# Pathak–Wagner regularisation of the variational Monte Carlo force

## Premises and statement

Electrons in a periodic supercell have the configuration $\mathbf R$ and the Hamiltonian $H=-(\hbar^2/2m)\nabla^2+V(\mathbf R;u)$. The gradient acts on all electron coordinates, $V$ is a local potential that includes the ion–ion energy, and $u$ is the displacement of one atom along a fixed direction. The trial function $\Psi(\mathbf R;u)$ is real and periodic. Both $\Psi$ and $\partial_u\Psi$ lie in the domain on which $H$ is Hermitian.

Angle brackets denote averages over the density $\Psi^2/\mathcal N$, with $\mathcal N=\int\Psi^2\,d\mathbf R$. The local energy is $E_L=H\Psi/\Psi$, and its mean $E=\langle E_L\rangle$ is treated as known. The force is

$$F=-\frac{dE}{du}=-\langle\partial_uV\rangle-P,\qquad P=\langle O\rangle,\qquad O=2(E_L-E)\frac{\partial_u\Psi}{\Psi}.\tag{1}$$

Here $P$ is the Pulay term. Define a signed length $s$, which vanishes on the nodes of $\Psi$, and two densities in that length:

$$s(\mathbf R)=\frac{\Psi}{|\nabla\Psi|},\qquad G(t)=\big\langle O\,\delta(t-s)\big\rangle,\qquad K(t)=\big\langle s^2O^2\,\delta(t-s)\big\rangle.\tag{2}$$

The following premises are used.

1. The derivative $\partial_uV$ is bounded, and $\langle|O|\rangle$ is finite.
2. On some interval $|s|\le s_0$, $G$ has four continuous derivatives and $K$ has two. The region $|s|>s_0$ contributes a finite amount to $\langle O^2\rangle$.
3. $K(0)>0$.

**Theorem.** The estimator $O$ has infinite variance. For a length $0<\epsilon<s_0$, define the regularised estimator

$$O_\epsilon=f(s/\epsilon)\,O,\qquad f(x)=\begin{cases}7x^6-15x^4+9x^2,&|x|<1,\\ 1,&|x|\ge1.\end{cases}\tag{3}$$

Since $f$ is even, its argument can equally be written $|\Psi|/(\epsilon|\nabla\Psi|)$. As $\epsilon\to0$, the bias and variance are

$$\langle O_\epsilon\rangle-P=\beta\epsilon^3+\mathcal O(\epsilon^5),\qquad \beta=\frac{32}{315}\,G''(0),\tag{4}$$

$$\operatorname{Var}O_\epsilon=\frac{\gamma}{\epsilon}+\mathcal O(1),\qquad \gamma=\frac{2432}{231}\,K(0).\tag{5}$$

The force estimator $-\partial_uV-O_\epsilon$ has the opposite bias and the same leading variance.

## Proof

### Step 1. The force estimator

Differentiate $E=\mathcal N^{-1}\int\Psi H\Psi\,d\mathbf R$. Hermiticity gives $\int\Psi H\,\partial_u\Psi\,d\mathbf R=\int(H\Psi)\,\partial_u\Psi\,d\mathbf R$, and the norm changes as $\partial_u\mathcal N=2\int\Psi\,\partial_u\Psi\,d\mathbf R$. Therefore

$$\frac{dE}{du}=\langle\partial_uV\rangle+\frac1{\mathcal N}\int g\,d\mathbf R,\qquad g=2(H\Psi-E\Psi)\,\partial_u\Psi.$$

Because $g=\Psi^2O$, this is Eq. (1).

### Step 2. The densities at a regular node

A sufficient condition for premise 2 is that $\Psi$, $\partial_u\Psi$ and $V$ are infinitely differentiable and that $\nabla\Psi\ne0$ on the nodal surface $\Sigma$. Call such a node regular.

On $\Sigma$, where $\Psi=0$, the gradient $\nabla s=\nabla\Psi/|\nabla\Psi|$ is the unit normal. Thus $s$ is a smooth coordinate in a neighbourhood of $\Sigma$ and equals the signed distance from it to first order. The configuration space is compact and $|\Psi|\le|s|\max|\nabla\Psi|$, so for small $s_0$ the whole set $|s|\le s_0$ lies in that neighbourhood. Outside this set $|\Psi|$ has a positive lower bound, and $O$ is bounded.

Using $\Psi^2s^2O^2=g^2/|\nabla\Psi|^2$, the coarea formula turns Eq. (2) into integrals over the level surfaces of $s$:

$$G(t)=\frac1{\mathcal N}\int_{s=t}\frac{g\,dS}{|\nabla s|},\qquad K(t)=\frac1{\mathcal N}\int_{s=t}\frac{g^2\,dS}{|\nabla\Psi|^2\,|\nabla s|}.$$

Neither integrand contains a division by $\Psi$, so both densities are smooth through $t=0$.

On $\Sigma$ the terms $V\Psi$ and $E\Psi$ vanish, leaving $g=-(\hbar^2/m)\,\nabla^2\Psi\,\partial_u\Psi$. Differentiating $\Psi=0$ along the motion of the node gives its normal displacement per unit $u$ as $v=-\partial_u\Psi/|\nabla\Psi|$. Hence

$$K(0)=\frac{\hbar^4}{m^2\mathcal N}\int_\Sigma(\nabla^2\Psi)^2\,v^2\,dS.\tag{6}$$

Premise 3 then holds when some part of the node on which $\nabla^2\Psi\neq0$ moves with the atom.

### Step 3. Divergence of the unregularised variance

By Eq. (2),

$$\langle O^2\rangle=\int\frac{K(s)}{s^2}\,ds.$$

The integrand is non-negative, and $K$ is continuous with $K(0)>0$, so the integral diverges at $s=0$. The mean $P$ is finite by premise 1. The variance is therefore infinite.

### Step 4. Bias of an even cutoff

Let $f$ be any bounded even function that equals 1 for $|x|\ge1$. Multiplication by $f(s/\epsilon)$ changes the estimator within the layer $|s|<\epsilon$, so with $s=\epsilon x$,

$$\langle O_\epsilon\rangle-P=\epsilon\int_{-1}^{1}G(\epsilon x)\,[f(x)-1]\,dx.$$

By Taylor's theorem, $G(\epsilon x)$ equals its cubic Taylor polynomial plus a remainder of order $\epsilon^4$, uniformly for $|x|\le1$. The odd powers of $x$ integrate to zero against the even function $f-1$. What remains is

$$\langle O_\epsilon\rangle-P=2\mu_0\,G(0)\,\epsilon+\mu_2\,G''(0)\,\epsilon^3+\mathcal O(\epsilon^5),\qquad \mu_j=\int_0^1x^j\,[f(x)-1]\,dx.\tag{7}$$

Evenness removes the orders $\epsilon^2$ and $\epsilon^4$. The condition $\mu_0=0$ removes the order $\epsilon$, whatever the value of $G(0)$.

### Step 5. The polynomial

Take $f$ to be an even polynomial on $|x|<1$. A nonzero constant term would leave the divergence of Step 3 in place, so write

$$f=a_1x^2+a_2x^4+a_3x^6.$$

The function and its slope are continuous at $|x|=1$ if $f(1)=1$ and $f'(1)=0$, that is,

$$a_1+a_2+a_3=1,\qquad 2a_1+4a_2+6a_3=0.$$

These equations give $a_1=2+a_3$ and $a_2=-1-2a_3$. The zeroth moment becomes

$$\mu_0=\frac{a_1}{3}+\frac{a_2}{5}+\frac{a_3}{7}-1=\frac{8}{105}\,(a_3-7).$$

The two matching conditions thus leave the linear bias in general. For example, $a_3=0$ gives the quartic $2x^2-x^4$, whose leading bias is $-\tfrac{16}{15}G(0)\,\epsilon$.

Imposing $\mu_0=0$ fixes $a_3=7$, $a_2=-15$ and $a_1=9$, which is Eq. (3). The second moment is

$$\mu_2=\frac79-\frac{15}{7}+\frac95-\frac13=\frac{32}{315}.$$

Substitution in Eq. (7) proves Eq. (4).

The derivative is $f'=6x(1-x^2)(3-7x^2)$. On $[0,1]$ the function therefore rises from 0 to its maximum $f_{\max}=81/49$ at $x^2=3/7$ and then falls to 1. The excess over 1 restores the weight removed next to the node.

### Step 6. Variance

The second moment of the regularised estimator is

$$\langle O_\epsilon^2\rangle=\int K(s)\,\frac{f(s/\epsilon)^2}{s^2}\,ds.$$

The region $|s|>s_0$ gives a finite contribution independent of $\epsilon$. For $|s|\le s_0$, write $K(s)=K(0)+K'(0)s+r(s)$, where $|r|\le\tfrac12s^2\max|K''|$. The linear term integrates to zero by symmetry. The remainder contributes at most $s_0f_{\max}^2\max|K''|$ in magnitude. The constant term gives

$$\frac{2K(0)}{\epsilon}\left[\int_0^1\frac{f^2}{x^2}\,dx+\int_1^{s_0/\epsilon}\frac{dx}{x^2}\right].$$

Since $f^2/x^2=49x^{10}-210x^8+351x^6-270x^4+81x^2$, the first integral is

$$\frac{49}{11}-\frac{70}{3}+\frac{351}{7}-54+27=\frac{985}{231}.$$

The second is $1-\epsilon/s_0$. Together they give

$$\langle O_\epsilon^2\rangle=\frac{2K(0)}{\epsilon}\left(\frac{985}{231}+1\right)+\mathcal O(1)=\frac{2432}{231}\frac{K(0)}{\epsilon}+\mathcal O(1).$$

The squared mean is bounded by Eq. (4), so subtracting it proves Eq. (5).

Finally, $\partial_uV$ has finite variance, and its covariance with $O_\epsilon$ is at most $2f_{\max}\langle|O|\rangle\max|\partial_uV|$ in magnitude. Including it changes the variance by a bounded amount, which proves the statement about the force estimator. ∎

## Choice of the cutoff length

For the mean of $n$ independent samples, the mean-square error is the squared bias plus the variance divided by $n$. Keeping the leading term of each,

$$\Delta^2=\beta^2\epsilon^6+\frac{\gamma}{n\epsilon}.$$

For $\beta\ne0$, the derivative with respect to $\epsilon$ vanishes when $\gamma/(n\epsilon)=6\beta^2\epsilon^6$. The minimum is therefore at

$$\epsilon_*=\left(\frac{\gamma}{6n\beta^2}\right)^{1/7},\qquad \Delta_*=\sqrt7\,|\beta|\,\epsilon_*^3\propto n^{-3/7}.\tag{8}$$

## Illustration: a displaced atom in a model diamond supercell

**Lattice.** Assume harmonic forces between nearest neighbours, so that one displaced atom has the energy $\kappa u^2/2$. In the zone-centre optical mode the two sublattices move oppositely, and each atom is displaced relative to its neighbours by twice its own amplitude. Hence $M\omega^2=2\kappa$.

Take $M$ = 12 amu and $\omega=2\pi c\tilde\nu$, where $c$ is the speed of light and $\tilde\nu$ = 1332 cm⁻¹ is the transverse optical wavenumber of diamond (compiled value, arXiv:cond-mat/0412643). Then $\kappa$ = 39.1 eV/Å².

**Electron.** Represent the moving node by one free electron coordinate $z$ along the displacement, with an assumed supercell period $L$ = 7 Å. The assumed Hamiltonian and trial function are

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}+\frac{\kappa u^2}{2},\qquad \Psi=\sin\theta-\eta,$$

with $\theta=qz$, $q=2\pi/L$, $\eta=\sin qu$ and $0<qu<\pi/2$. There are two regular nodes, at $z=u$ and $z=L/2-u$, each with $v^2=1$. All results below belong to this model.

With $T=\hbar^2q^2/2m$ and $D=1+2\eta^2$, integration over one period gives

$$\mathcal N=\frac{\pi D}{q},\qquad E=\frac TD+\frac{\kappa u^2}{2},\qquad P=-\frac{4qT\eta\cos qu}{D^2}.$$

Also $H\Psi-E\Psi=(T\eta/D)(1+2\eta\sin\theta)$ and $\partial_u\Psi=-q\cos qu$, so $g=\tfrac12PD\,(1+2\eta\sin\theta)$.

**Densities.** On $|\theta|<\pi/2$, the variable $\sigma=qs=(\sin\theta-\eta)/\cos\theta$ increases monotonically over all real values. Its inverse is

$$\theta=\arctan\sigma+\arcsin\frac{\eta}{\sqrt{1+\sigma^2}},\qquad \cos\theta=\frac{\sqrt{1+\sigma^2-\eta^2}-\eta\sigma}{1+\sigma^2}.$$

The other half of the cell, reached by $\theta\to\pi-\theta$, contributes equally. Thus

$$G=\frac{2g}{\mathcal N}\frac{d\theta}{d\sigma}=\frac{Pq}{\pi}\frac{d}{d\sigma}\big(\theta-2\eta\cos\theta\big).$$

The part of $\theta-2\eta\cos\theta$ that is odd in $\sigma$ is $\arctan\sigma+2\eta^2\sigma/(1+\sigma^2)$. The even part of $G$ is therefore

$$G_{\rm even}=\frac{Pq}{\pi}\left[\frac1{1+\sigma^2}+\frac{2\eta^2(1-\sigma^2)}{(1+\sigma^2)^2}\right].$$

Expanding in $\sigma$, and using Eq. (6) with $d^2\Psi/dz^2=-q^2\eta$ at both nodes, gives

$$G(0)=\frac{PqD}{\pi},\qquad G''(0)=-\frac{2Pq^3}{\pi}(1+6\eta^2),\qquad K(0)=\frac{8qT^2\eta^2}{\pi D}.$$

**Numbers.** For $u$ = 0.05 Å, the spring term is $\kappa u$ = 1.96 eV/Å and the Pulay term is $P$ = −0.490 eV/Å. The force is $F=-\kappa u-P$ = −1.47 eV/Å. The coefficients in Eqs. (4) and (5) are $\beta$ = 0.0232 eV/Å⁴ and $\gamma$ = 0.455 eV²/Å.

The table compares the leading terms with the bias and variance of $O_\epsilon$ found by quadrature over $\theta$, without expansion in $\epsilon$.

| $\epsilon$ (Å) | Bias (meV/Å) | $\beta\epsilon^3$ (meV/Å) | Variance (eV²/Å²) | $\gamma/\epsilon$ (eV²/Å²) |
|---|---|---|---|---|
| 0.2 | 0.182 | 0.186 | 2.03 | 2.27 |
| 0.1 | 0.0231 | 0.0232 | 4.31 | 4.55 |
| 0.05 | 0.00290 | 0.00290 | 8.85 | 9.09 |
| 0.01 | 2.32 × 10⁻⁵ | 2.32 × 10⁻⁵ | 45.2 | 45.5 |

At $\epsilon$ = 0.1 Å, the quartic of Step 5, which meets both matching conditions but has $\mu_0\ne0$, gives a bias of 15.0 meV/Å. This is 649 times the bias of the polynomial in Eq. (3).

For $n$ = 10⁸ independent samples, Eq. (8) gives $\epsilon_*$ = 0.146 Å and a leading-order root-mean-square force error of 0.191 meV/Å.

The plot below shows the leading-order error $\Delta$ against $\epsilon$ at $u$ = 0.05 Å and $n$ = 10⁸, for the polynomial of Eq. (3), with points from the quadrature values in the table, and for the quartic, whose variance follows as in Step 6. Both curves fall as $\epsilon^{-1/2}$ while the variance dominates, then rise with the bias, as $\epsilon^3$ for Eq. (3) and as $\epsilon$ for the quartic. The quartic has the smaller variance, but its linear bias takes over at a much shorter cutoff, so its minimum error lies well above $\Delta_*$.

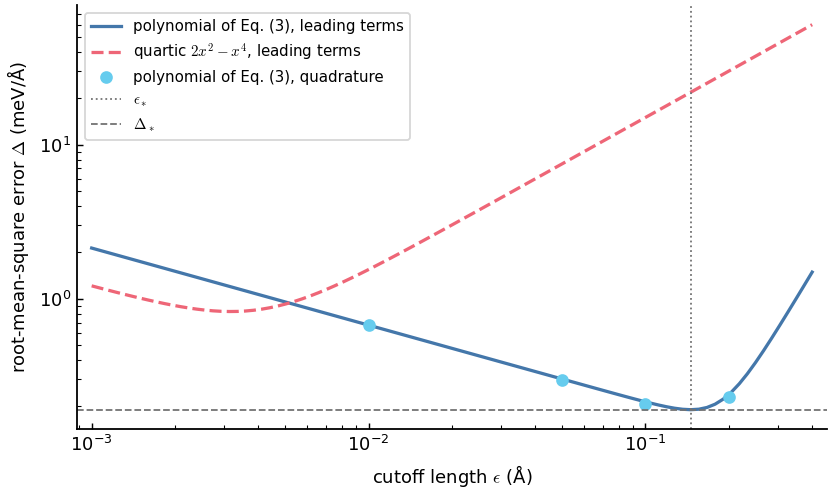

